\section*{Question}

I want to predict what a polarimeter reads on a plane-parallel Bi$_{12}$SiO$_{20}$ plate with no applied field. I treat the plate as a model: a lossless, nonmagnetic, isotropic, reciprocal chiral layer in vacuum. Its mean index $n$ and chirality parameter $\kappa$ are assumed model parameters, and the circular waves in it have indices $n+\kappa$ and $n-\kappa$.

\begin{itemize}
\item vacuum wavelength: $\lambda = 633$ nm
\item thickness, taken as exact: $d = 1.2$ mm
\item assumed mean index: $n = 2.5$
\item assumed chirality parameter: $\kappa = 0.00004$
\end{itemize}

A coherent plane wave, linearly polarized along $x$, arrives at normal incidence. Light reflected inside the plate crosses it two or more times before it leaves.

(a) By what angle is the total transmitted field rotated, and what fraction of the transmitted power passes an analyser along $y$?

(b) By what angle is the reflected field rotated?

(c) If the thickness grows from a transmission maximum to the next minimum, how much do the transmittance and the rotation change?

\section*{Answer}

The extra passes add no rotation: each backward pass undoes one forward pass. The transmitted field turns by $k_0\kappa d$, with $k_0=2\pi/\lambda$, and the reflected field does not turn. Here is the derivation.

\subsection*{1. Waves in the plate}

I use the time factor $e^{-i\omega t}$, with $+z$ along the incident beam and fixed axes $x,y$ for all beams. The constitutive relations of the model are
\begin{equation}
\mathbf D=\varepsilon_0 n^2\mathbf E+\frac{i\kappa}{c}\mathbf H,\qquad
\mathbf B=\mu_0\mathbf H-\frac{i\kappa}{c}\mathbf E .
\end{equation}
The opposite signs of the coupling terms make the medium reciprocal. Let $Z_0=\sqrt{\mu_0/\varepsilon_0}$, $Z=Z_0/n$ and $\mathbf h=Z\mathbf H$. Maxwell's curl equations become
\begin{equation}
\nabla\times\mathbf E=k_0(\kappa\mathbf E+in\mathbf h),\qquad
\nabla\times\mathbf h=k_0(\kappa\mathbf h-in\mathbf E).
\end{equation}
The combinations $\mathbf F_\pm=\mathbf E\pm i\mathbf h$ decouple them:
\begin{equation}
\nabla\times\mathbf F_+=k_0(n+\kappa)\mathbf F_+,\qquad
\nabla\times\mathbf F_-=-k_0(n-\kappa)\mathbf F_- .
\end{equation}

Now take the circular vectors $\mathbf e_\sigma=(\hat{\mathbf x}+i\sigma\hat{\mathbf y})/\sqrt2$ with $\sigma=\pm1$. For a wave $\mathbf e_\sigma e^{iqz}$ the curl equals multiplication by $\sigma q$. Inserting this into the two equations for $\mathbf F_\pm$ gives, for each fixed vector $\mathbf e_\sigma$,
\begin{equation}
q_{\rm forward}=k_0(n+\sigma\kappa),\qquad
q_{\rm backward}=-k_0(n-\sigma\kappa).
\end{equation}
The index belonging to a fixed $\mathbf e_\sigma$ therefore changes when the wave turns round. The reason is that the same sense of rotation in the $xy$ plane has the opposite handedness relative to the reversed direction of travel.

In each wave one of $\mathbf F_\pm$ vanishes, so $\mathbf h=-i\sigma\mathbf E$ for forward waves and $\mathbf h=+i\sigma\mathbf E$ for backward waves. Both circular waves thus have the same impedance $Z$.

\subsection*{2. The faces}

The tangential fields $\mathbf E$ and $\mathbf H$ are continuous, and both are proportional to the same $\mathbf e_\sigma$, so the faces do not mix $\sigma=+1$ with $\sigma=-1$. At the entrance face
\begin{equation}
1+r=t,\qquad 1-r=nt
\quad\Rightarrow\quad
r=\frac{1-n}{1+n},\qquad t=\frac{2}{1+n}.
\end{equation}
From inside the plate the coefficients are $r'=-r$ and $t'=2n/(1+n)$, so $tt'=1-r^2$. None of them contains $\sigma$ or $\kappa$.

\subsection*{3. Summing all passes}

Write $\varphi=nk_0d$ and $\theta=k_0\kappa d$. A forward pass contributes the phase $\varphi+\sigma\theta$, a backward pass $\varphi-\sigma\theta$. A beam that leaves after $m$ internal round trips has made $m+1$ forward and $m$ backward passes. Its phase is
\begin{equation}
(m+1)(\varphi+\sigma\theta)+m(\varphi-\sigma\theta)=(2m+1)\varphi+\sigma\theta .
\end{equation}
The chiral part is $\sigma\theta$ for every $m$. Since $r^2<1$, the geometric series converges to
\begin{equation}
\tau_\sigma=\tau_0e^{i\sigma\theta},\qquad
\tau_0=\frac{(1-r^2)e^{i\varphi}}{1-r^2e^{2i\varphi}} .
\end{equation}
Beams that return to the source have made equally many forward and backward passes, so $\theta$ cancels:
\begin{equation}
\rho_\sigma=r-\frac{r(1-r^2)e^{2i\varphi}}{1-r^2e^{2i\varphi}}
=\frac{r(1-e^{2i\varphi})}{1-r^2e^{2i\varphi}}\equiv\rho .
\end{equation}

\subsection*{4. Back to linear polarization}

The incident field is $\hat{\mathbf x}=(\mathbf e_++\mathbf e_-)/\sqrt2$. The outgoing fields, per unit incident amplitude, are
\begin{equation}
\mathbf E_{\rm t}=\tau_0\,\frac{e^{i\theta}\mathbf e_++e^{-i\theta}\mathbf e_-}{\sqrt2}
=\tau_0(\hat{\mathbf x}\cos\theta-\hat{\mathbf y}\sin\theta),
\qquad
\mathbf E_{\rm r}=\rho\,\hat{\mathbf x}.
\end{equation}
The transmitted light is still linearly polarized. For $\kappa>0$ it has turned by $\theta=k_0\kappa d$ from $+x$ towards $-y$, which is clockwise for an observer who looks towards the source, with $x$, $y$ and $z$ right-handed.

\subsection*{5. Numbers}

\textbf{(a) Transmission.} The vacuum wavenumber is
\begin{equation}
k_0=\frac{2\pi}{633\ \mathrm{nm}}=9926.0\ \mathrm{mm^{-1}},
\end{equation}
and the rotation is
\begin{equation}
\theta=(9926.0\ \mathrm{mm^{-1}})(0.00004)(1.2\ \mathrm{mm})
=0.476\ \mathrm{rad}=27.3^\circ .
\end{equation}
An analyser along $y$ passes the fraction $\sin^2\theta=0.210$ of the transmitted power. The common factor $\tau_0$ cancels from this fraction.

\textbf{(b) Reflection.} From $|\rho|^2$, the reflected power fraction is
\begin{equation}
R=\frac{4r^2\sin^2\varphi}{(1-r^2)^2+4r^2\sin^2\varphi}=0.447
\end{equation}
for the stated thickness. A reflected beam is therefore present, and it is polarized along $x$: its rotation is $0^\circ$.

\textbf{(c) Fringes.} The transmittance is
\begin{equation}
T=|\tau_0|^2=\frac{(1-r^2)^2}{(1-r^2)^2+4r^2\sin^2\varphi}.
\end{equation}
It falls from $1$ at $\sin\varphi=0$ to
\begin{equation}
T_{\min}=\left(\frac{1-r^2}{1+r^2}\right)^2=0.476
\end{equation}
at $\sin^2\varphi=1$. Between these neighbouring extremes $\varphi$ grows by $\pi/2$, so the thickness grows by
\begin{equation}
\Delta d=\frac{\lambda}{4n}=\frac{633\ \mathrm{nm}}{4\times 2.5}=63.3\ \mathrm{nm}.
\end{equation}
The rotation changes by
\begin{equation}
\Delta\theta=k_0\kappa\,\Delta d=\frac{\pi\kappa}{2n}=25.1\ \mu\mathrm{rad}.
\end{equation}
This change comes from the added path alone. The interference factor $\tau_0$ changes the transmitted power but leaves its polarization direction untouched.

The transmittance $T$ swings between its maximum and minimum, while $\sin^2\theta$, the fraction of the transmitted power that passes an analyser along $y$, stays level on this scale. Both are plotted against the thickness added to the 1.2 mm plate, with $\lambda=633$ nm, $n=2.5$ and $\kappa=0.00004$ held fixed.

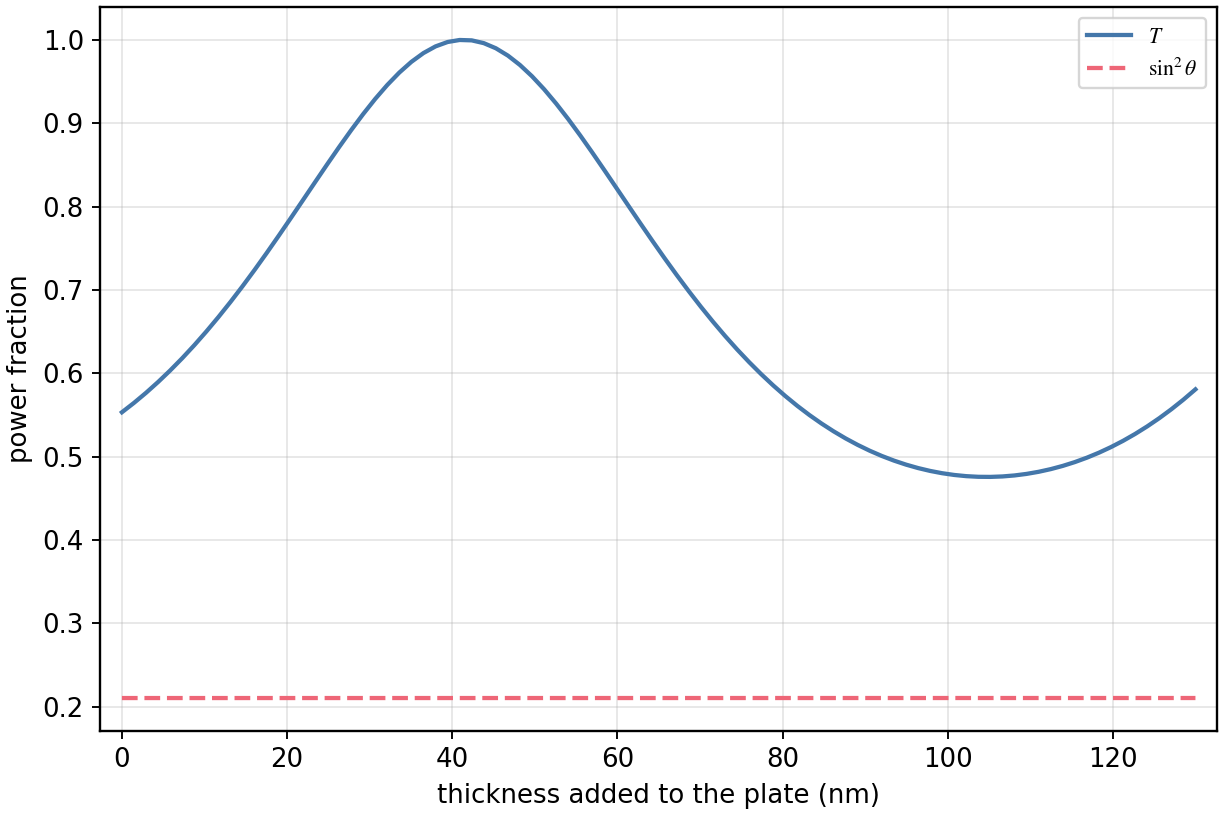

\textbf{Result for the model plate:} the transmitted light is rotated by $27.3^\circ$, clockwise when looking towards the source, and the reflected light by $0^\circ$.